# Voltage noise of an overdamped junction at its critical current

Dear colleague,

In the classical model set out below, a Josephson junction biased at its critical current has a zero-frequency voltage noise that exceeds the Nyquist noise of its shunt by a factor proportional to $T^{-2/3}$ at low temperature. The mechanism is the giant diffusion of a Brownian particle in a critically tilted periodic potential, with the junction phase as the particle's coordinate.

## The problem

Give your model junction an assumed critical current $I_c$ = 20 μA and an assumed shunt resistance $R$ = 1 Ω, both independent of temperature, and hold it at $T$ = 4 K. I ask you to accept three premises.

1. The supercurrent is $I_c\sin\varphi$ and the voltage is $V=(\hbar/2e)\,d\varphi/dt$, where $\varphi$ is the phase difference and $e$ the elementary charge. An advance of the phase by $2\pi$ therefore gives a voltage pulse of area $\Phi_0=h/2e$.
2. The circuit has neither capacitance nor inductance, so the phase is overdamped. The bias current $I>0$ is constant and free of noise.
3. The shunt supplies a classical Gaussian white noise current of zero mean, with $\mathsf E[I_n(t)I_n(t')]=(2k_BT/R)\,\delta(t-t')$. The symbol $\mathsf E$ denotes the average over the noise.

Spectral densities are one-sided. I write $\bar V$ for the mean voltage and $S_V$ for the spectral density at zero frequency, which is twice the integral of the voltage autocovariance over all time lags. In this convention the shunt alone has $S_V=4k_BTR$.

You are to find:

- **(a)** formulas for $\bar V$ and $S_V$ at any bias and temperature;
- **(b)** their limiting form near $I_c$ as $T\to0$;
- **(c)** the values of $\bar V$ and $S_V$ at $I=I_c$, and the scatter of voltage readings each averaged over $t_m$ = 1 ms;
- **(d)** the position, height and full width at half maximum of the noise peak as a function of bias;
- **(e)** the changes when you cool the junction to 0.5 K.

## (a) Voltage and noise from first-passage times

### The junction as a Brownian particle

Current conservation reads

$$I+I_n=I_c\sin\varphi+\frac{\hbar}{2eR}\frac{d\varphi}{dt}.$$

Introduce a time unit, a tilt and a reduced temperature,

$$t_0=\frac{\hbar}{2eI_cR},\qquad f=\frac{I}{I_c},\qquad \varepsilon=\frac{k_BT}{E_J},\qquad E_J=\frac{\hbar I_c}{2e}.$$

With $\tau=t/t_0$ and $\xi=I_n/I_c$, the circuit equation becomes

$$\frac{d\varphi}{d\tau}=-U'(\varphi)+\xi,\qquad U(\varphi)=-\cos\varphi-f\varphi, \tag{1}$$

where $\mathsf E[\xi(\tau)\xi(\tau')]=2\varepsilon\,\delta(\tau-\tau')$. This describes a particle of unit mobility and bare diffusion coefficient $D=\varepsilon$. For $f<1$ the potential has one minimum and one maximum in each period. They merge into an inflection point at $\varphi=\pi/2$ when $f=1$, so the critical tilt is the critical current.

Define the drift $v$ and the effective diffusion coefficient by the long-time behaviour $\mathsf E[\varphi]\simeq v\tau$ and $\tfrac12\operatorname{Var}\varphi\simeq D_{\rm eff}\tau$. The time integral of the voltage is $\hbar/2e$ times the phase advance, and by the definition of $S_V$ its variance grows as $S_Vt/2$. Equating the two expressions for this variance gives $S_V=4(\hbar/2e)^2D_{\rm eff}/t_0$, and hence

$$\bar V=I_cR\,v,\qquad S_V=4k_BTR\,\frac{D_{\rm eff}}{D}. \tag{2}$$

Your noise, divided by the Nyquist noise of the shunt, is thus the enhancement of diffusion.

### Counting periods

Mark the moments at which the phase first reaches $2\pi$, $4\pi$, and so on. The process is Markovian and the force is periodic, so the intervals between these moments are independent and identically distributed. Call their mean $\bar\tau$ and their variance $\sigma^2$.

By the central limit theorem for renewal processes, the number $N$ of periods completed in a long time $\tau$ has mean $\tau/\bar\tau$ and variance $\sigma^2\tau/\bar\tau^3$. For $f>0$ the potential rises without bound to the left, so the lag of the phase behind $2\pi N$ does not grow with time. We may then replace $\varphi$ by $2\pi N$ and obtain

$$v=\frac{2\pi}{\bar\tau},\qquad D_{\rm eff}=\frac{2\pi^2\sigma^2}{\bar\tau^3}. \tag{3}$$

Inserted in (2), these give

$$S_V=2\Phi_0\bar V\,Q,\qquad Q=\frac{\sigma^2}{\bar\tau^2}. \tag{4}$$

This is the shot noise of pulses of area $\Phi_0$. The Fano factor $Q$ is the variance of their number divided by its mean, and it equals 1 for a Poisson sequence.

### The two moments

Let $\theta_1(x)$ and $\theta_2(x)$ be the first two moments of the time needed to reach a target $b$ from a phase $x<b$. They vanish at $x=b$ and obey the backward equations

$$\mathcal L\theta_1=-1,\qquad \mathcal L\theta_2=-2\theta_1,\qquad \mathcal L=\varepsilon\,e^{U/\varepsilon}\frac{d}{dx}\,e^{-U/\varepsilon}\frac{d}{dx}.$$

Since $\mathcal L(\theta_1^2)=2\theta_1\mathcal L\theta_1+2\varepsilon(\theta_1')^2$, the variance $s=\theta_2-\theta_1^2$ obeys $\mathcal Ls=-2\varepsilon(\theta_1')^2$. The equations for $\theta_1$ and $s$ both have the form $\mathcal Lg=-q$. With a reflecting wall sent to $-\infty$, one integration gives

$$-g'(x)=\frac1\varepsilon\int_0^\infty e^{[U(x)-U(x-y)]/\varepsilon}\,q(x-y)\,dy.$$

If $q$ is periodic, each further period in $y$ contributes $e^{-2\pi f/\varepsilon}$ times the previous one. Summing this geometric series restricts the integral to one period and divides it by $\kappa=1-e^{-2\pi f/\varepsilon}$.

Now define the periodic functions

$$J_+(x)=\int_0^{2\pi}e^{[U(x)-U(x-y)]/\varepsilon}\,dy,\qquad J_-(x)=\int_0^{2\pi}e^{[U(x+y)-U(x)]/\varepsilon}\,dy. \tag{5}$$

The choice $q=1$ gives $-\theta_1'=J_+/(\varepsilon\kappa)$. The source for the variance is then periodic as well, and

$$-s'(x)=\frac{2}{\varepsilon^2\kappa^3}\int_0^{2\pi}e^{[U(x)-U(x-y)]/\varepsilon}\,J_+(x-y)^2\,dy.$$

Integrate both derivatives from $b-2\pi$ to $b$. In the second result, shift $x$ to $x+y$, which periodicity allows, and the integral over $y$ turns into $J_-$. With angle brackets for the average over one period of $x$,

$$\bar\tau=\frac{2\pi\langle J_+\rangle}{\varepsilon\kappa},\qquad \sigma^2=\frac{4\pi\langle J_+^2J_-\rangle}{\varepsilon^2\kappa^3}.$$

Equations (2) and (3) then give the answer to (a), valid under the three premises for every $f>0$ and $\varepsilon>0$:

$$\bar V=I_cR\,\frac{\varepsilon\kappa}{\langle J_+\rangle},\qquad \frac{S_V}{4k_BTR}=\frac{D_{\rm eff}}{D}=\frac{\langle J_+^2J_-\rangle}{\langle J_+\rangle^3}. \tag{6}$$

## (b) The bottleneck at low temperature

### Scaling

Near the inflection point put $\varphi=\pi/2+x$. Apart from a constant,

$$U=-(f-1)x-\frac{x^3}{3!}+\frac{x^5}{5!}-\dots$$

The cubic term is comparable with $\varepsilon$ over a phase interval $\ell$, and the linear term is comparable with it there when the bias is detuned by a current $\Delta I$. I define these scales, with a scaled phase $z$ and a scaled bias $\mu$, by

$$\ell=(2\varepsilon)^{1/3},\qquad \Delta I=\tfrac12I_c\ell^2,\qquad z=\frac x\ell,\qquad \mu=\frac{I-I_c}{\Delta I}. \tag{7}$$

Then $U/\varepsilon=-\mu z-z^3/3+O(\ell^2z^5)$. Take the limit $\varepsilon\to0$ at fixed $\mu$. The fifth-order term drops out, $\kappa\to1$, and after $y$ is rescaled by $\ell$ the upper limits in (5) go to infinity. Completing the square in the exponent gives $J_\pm\to\ell\,j_\pm(z)$, with

$$j_\pm(z)=\int_0^\infty\exp\left[-\mu y-\frac{y^3}{12}-y\left(z\mp\frac y2\right)^2\right]dy. \tag{8}$$

Both functions fall as $1/z^2$ at large $|z|$, so the integrals

$$A(\mu)=\int_{-\infty}^{\infty}j_+\,dz,\qquad B(\mu)=\int_{-\infty}^{\infty}j_+^2j_-\,dz$$

converge. The bottleneck contributes $A\ell^2/2\pi$ to $\langle J_+\rangle$ and $B\ell^4/2\pi$ to $\langle J_+^2J_-\rangle$.

At a fixed distance from the bottleneck, small $y$ controls the integrals (5), and $J_\pm\simeq\varepsilon/(f-\sin\varphi)$. That region adds terms of order $\ell^3$ and $\ell^9$ to the two averages, which vanish relative to the bottleneck terms. Equations (4) and (6) therefore become

$$\bar V=\frac{\pi\ell\,I_cR}{A},\qquad \frac{D_{\rm eff}}{D}=\frac{4\pi^2}{\ell^2}\,G(\mu),\qquad G=\frac{B}{A^3},\qquad Q=\frac{2B}{A^2}. \tag{9}$$

The functions $A$ and $B$ contain no parameter besides $\mu$, and $\ell\propto T^{1/3}$. At fixed $\mu$, and in particular at the critical current, you therefore have $\bar V\propto T^{1/3}$ and $D_{\rm eff}/D\propto T^{-2/3}$. Any feature of $G$ occupies a range of bias proportional to $\Delta I\propto T^{2/3}$.

### The scaling functions

Equation (8) expresses $j_\pm$ as a superposition of normalized Gaussians in $z$, with means $\pm y/2$, variances $1/(2y)$ and a weight $w(y)$. Integrating over $z$ gives

$$A=\int_0^\infty w(y)\,dy,\qquad w(y)=\sqrt{\frac\pi y}\;e^{-\mu y-y^3/12}. \tag{10}$$

To reduce $B$, differentiate (8) with respect to $z$. The integrand of $j_+'+(\mu+z^2)j_+$ is minus the $y$-derivative of the exponential, so this combination equals 1. Using $j_-(z)=j_+(-z)$ as well, we have

$$j_+'=1-(\mu+z^2)j_+,\qquad j_-'=(\mu+z^2)j_--1,\qquad (j_+j_-)'=j_--j_+. \tag{11}$$

The product $j_+j_-$ vanishes at $-\infty$, so

$$B=\int_{-\infty}^{\infty}dz\,j_+(z)\int_{-\infty}^{z}dz'\,\bigl[j_-(z')-j_+(z')\bigr].$$

The term containing $j_+(z')$ equals $-A^2/2$ by symmetry. In the other term, each pair of Gaussians, labelled $y_1$ and $y_2$, contributes the probability that $z-z'>0$. This difference is itself Gaussian, with mean $(y_1+y_2)/2$ and variance $(y_1+y_2)/(2y_1y_2)$. The probability is therefore $\frac12\bigl[1+\operatorname{erf}\bigl(\frac12\sqrt{y_1y_2(y_1+y_2)}\bigr)\bigr]$. Its constant part cancels $-A^2/2$ and leaves

$$B=\frac12\int_0^\infty\!\!\int_0^\infty w(y_1)\,w(y_2)\,\operatorname{erf}\left(\tfrac12\sqrt{y_1y_2(y_1+y_2)}\right)dy_1\,dy_2. \tag{12}$$

Equations (9), (10) and (12) answer (b). They show that $Q$ is a weighted average of an error function of positive argument, so $0<Q<1$ throughout the scaling region.

## (c) At the critical current

### Closed forms

At $\mu=0$, the substitution of $y^3/12$ as the variable in (10) gives

$$A_0=\frac{\sqrt\pi}{3}\,12^{1/6}\,\Gamma(1/6),$$

which is 4.976.

For $B$, use the Fourier transform $\hat\jmath(k)=\int j_+e^{-ikz}dz$. For $k>0$ the first of equations (11) becomes $\hat\jmath''=ik\hat\jmath$. Its bounded solution with $\hat\jmath(0)=A_0$ is an Airy function,

$$\hat\jmath(k)=A_0\,\frac{\operatorname{Ai}(e^{i\pi/6}k)}{\operatorname{Ai}(0)}.$$

The transform of $j_-$ is the complex conjugate of $\hat\jmath$. By the last of equations (11), the transform of $j_+j_-$ is then $-2\operatorname{Im}\hat\jmath/k$. Parseval's theorem, applied to $j_+$ and $j_+j_-$, gives

$$B(0)=-\frac1\pi\int_0^\infty\operatorname{Im}\bigl[\hat\jmath(k)^2\bigr]\frac{dk}{k}.$$

Apply Cauchy's theorem to $\operatorname{Ai}(\zeta)^2/[\zeta\operatorname{Ai}(0)^2]$ on the sector $0\le\arg\zeta\le\pi/6$, indented at the origin. The large arc contributes nothing, because the Airy function decays in this sector. The integral along the inclined ray thus equals the integral along the real axis, which is real, plus $-i\pi/6$ from the small arc. Hence $B(0)=A_0^2/6$ and $Q=1/3$, and (9) gives

$$\bar V=\frac{2^{1/3}\pi}{A_0}\,I_cR\,\varepsilon^{1/3},\qquad \frac{D_{\rm eff}}{D}=\frac{2^{1/3}\pi^2}{3A_0}\,\varepsilon^{-2/3},\qquad S_V=\frac23\,\Phi_0\bar V. \tag{13}$$

The first two numerical coefficients are 0.795 and 0.833. The last relation contains neither $R$ nor $I_c$ nor $T$, so you can test it with the measured voltage and noise alone, once the bias is set to $I_c$.

### Numbers

Your data give the following scales.

| Quantity | Value |
|---|---|
| $k_BT$ | 5.52 × 10⁻²³ J |
| $E_J=\hbar I_c/2e$ | 6.58 × 10⁻²¹ J |
| $\varepsilon=k_BT/E_J$ | 0.00839 |
| $\ell=(2\varepsilon)^{1/3}$ | 0.256 rad |
| $I_cR$ | 20 μV |
| $\Delta I=I_c\ell^2/2$ | 0.655 μA |
| $4k_BTR$ | 2.21 × 10⁻²² V²/Hz |
| $\Phi_0$ | 2.07 × 10⁻¹⁵ V s |

From (13), the mean voltage is

$\bar V$ = 0.795 × 20 μV × 0.203 = **3.23 μV**.

The phase thus advances by one period every $\Phi_0/\bar V$ = 640 ps on average. The enhancement is $D_{\rm eff}/D$ = 0.833 × 24.2 = **20.2**, and the noise is

$S_V$ = 20.2 × 2.21 × 10⁻²² V²/Hz = **4.46 × 10⁻²¹ V²/Hz**.

The shot-noise form $\frac23\Phi_0\bar V$ gives the same value, in units of V s × V = V²/Hz.

One reading of duration $t_m$ spans 1.56 × 10⁶ periods, and I apply the long-time variance to it. The averaged voltage then has the standard deviation $\sqrt{S_V/2t_m}$ = **1.49 nV**. The shunt alone would give you 0.332 nV.

## (d) The shape of the peak

**Below the critical current.** As $\mu\to-\infty$, the weight $w$ concentrates at $y=2\sqrt{|\mu|}$. Laplace's method applied to (10) gives

$$\frac1A\simeq\frac{\sqrt{|\mu|}}{\pi}\exp\left(-\frac43|\mu|^{3/2}\right).$$

This is Kramers' overdamped escape rate for the scaled potential $-\mu z-z^3/3$, whose barrier is $\frac43|\mu|^{3/2}$ and whose curvatures at the well and the barrier top are $\pm\sqrt{4|\mu|}$. The error function in (12) tends to 1 where the weight lies, so $Q\to1$. Your noise on this side is the Poisson shot noise of activated escapes, and $G\simeq\tfrac12A^{-1}$ vanishes with their rate.

**Above the critical current.** As $\mu\to+\infty$, small $y$ controls (8), and $j_\pm\simeq1/(\mu+z^2)$. Then $A\simeq\pi/\sqrt\mu$ and $B\simeq3\pi/(8\mu^{5/2})$, so that

$$G\simeq\frac{3}{8\pi^2\mu},\qquad \frac{D_{\rm eff}}{D}\simeq\frac{3I_c}{4(I-I_c)}\qquad(\Delta I\ll I-I_c\ll I_c).$$

On this flank the enhancement is independent of temperature, and $Q\to0$: the pulses become regular.

**Between the two.** The function $G$ is positive and vanishes at both ends, so it has a maximum. Quadrature of (10) and (12), inserted in (9), gives these values for your junction at 4 K.

| $\mu$ | $I$ (μA) | $\bar V$ (μV) | $Q$ | $S_V/4k_BTR$ |
|---|---|---|---|---|
| −2 | 18.69 | 0.150 | 0.954 | 2.68 |
| −1 | 19.34 | 1.10 | 0.701 | 14.5 |
| 0 | 20.00 | 3.23 | 0.333 | 20.2 |
| 1 | 20.66 | 5.48 | 0.144 | 14.8 |
| 2 | 21.31 | 7.35 | 0.0729 | 10.0 |

Interpolation on finer grids in $\mu$ locates the maximum at $\mu$ = −0.19, where $G$ = 0.0339. You will therefore find the peak **0.13 μA below** $I_c$. Its height is $S_V/4k_BTR$ = **20.4**, which is 1.4 % above the value at $I_c$.

The function $G$ falls to half its maximum at $\mu$ = −1.30 and at $\mu$ = 1.95, so the peak extends farther on the high-current side. Its full width at half maximum is

3.24 $\Delta I$ = 3.24 × 0.655 μA = **2.13 μA**.

## (e) Cooling

At 0.5 K the temperature is one eighth of its former value. With $I_c$ and $R$ fixed, $\ell$ is halved, and (7), (9) and (13) give the following comparison.

| Quantity | Scaling | At 4 K | At 0.5 K |
|---|---|---|---|
| $\bar V$ at $I_c$ (μV) | $T^{1/3}$ | 3.23 | 1.62 |
| $D_{\rm eff}/D$ at $I_c$ | $T^{-2/3}$ | 20.2 | 80.7 |
| $S_V$ at $I_c$ (V²/Hz) | $T^{1/3}$ | 4.46 × 10⁻²¹ | 2.23 × 10⁻²¹ |
| Full width (μA) | $T^{2/3}$ | 2.13 | 0.532 |

Measured against the Nyquist level, the peak of your model junction becomes four times higher and four times narrower. The Nyquist level itself drops by a factor of eight, so the noise you record at $I_c$ is halved. The mean voltage is halved too, and the ratio $S_V/\bar V$ stays at $2\Phi_0/3$ = 1.38 × 10⁻¹⁵ V s.

The plot below shows $S_V/4k_BTR$ against the bias at 4 K and 0.5 K, computed from the scaling form (9) with $I_c$ = 20 μA. As you cool the junction, the peak grows, narrows and moves toward $I_c$ from below. On the high-current side the two curves approach the same flank, $3I_c/[4(I-I_c)]$, which does not depend on temperature.

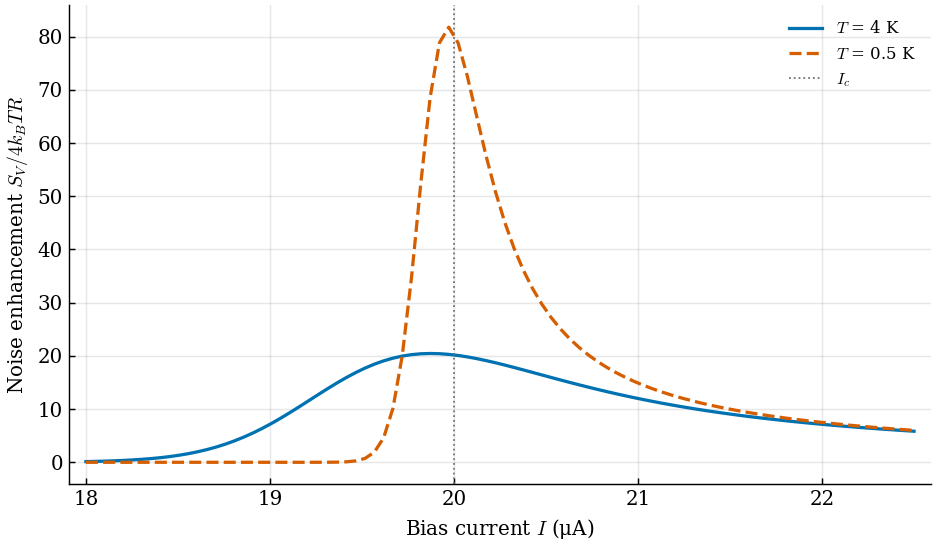

Yours sincerely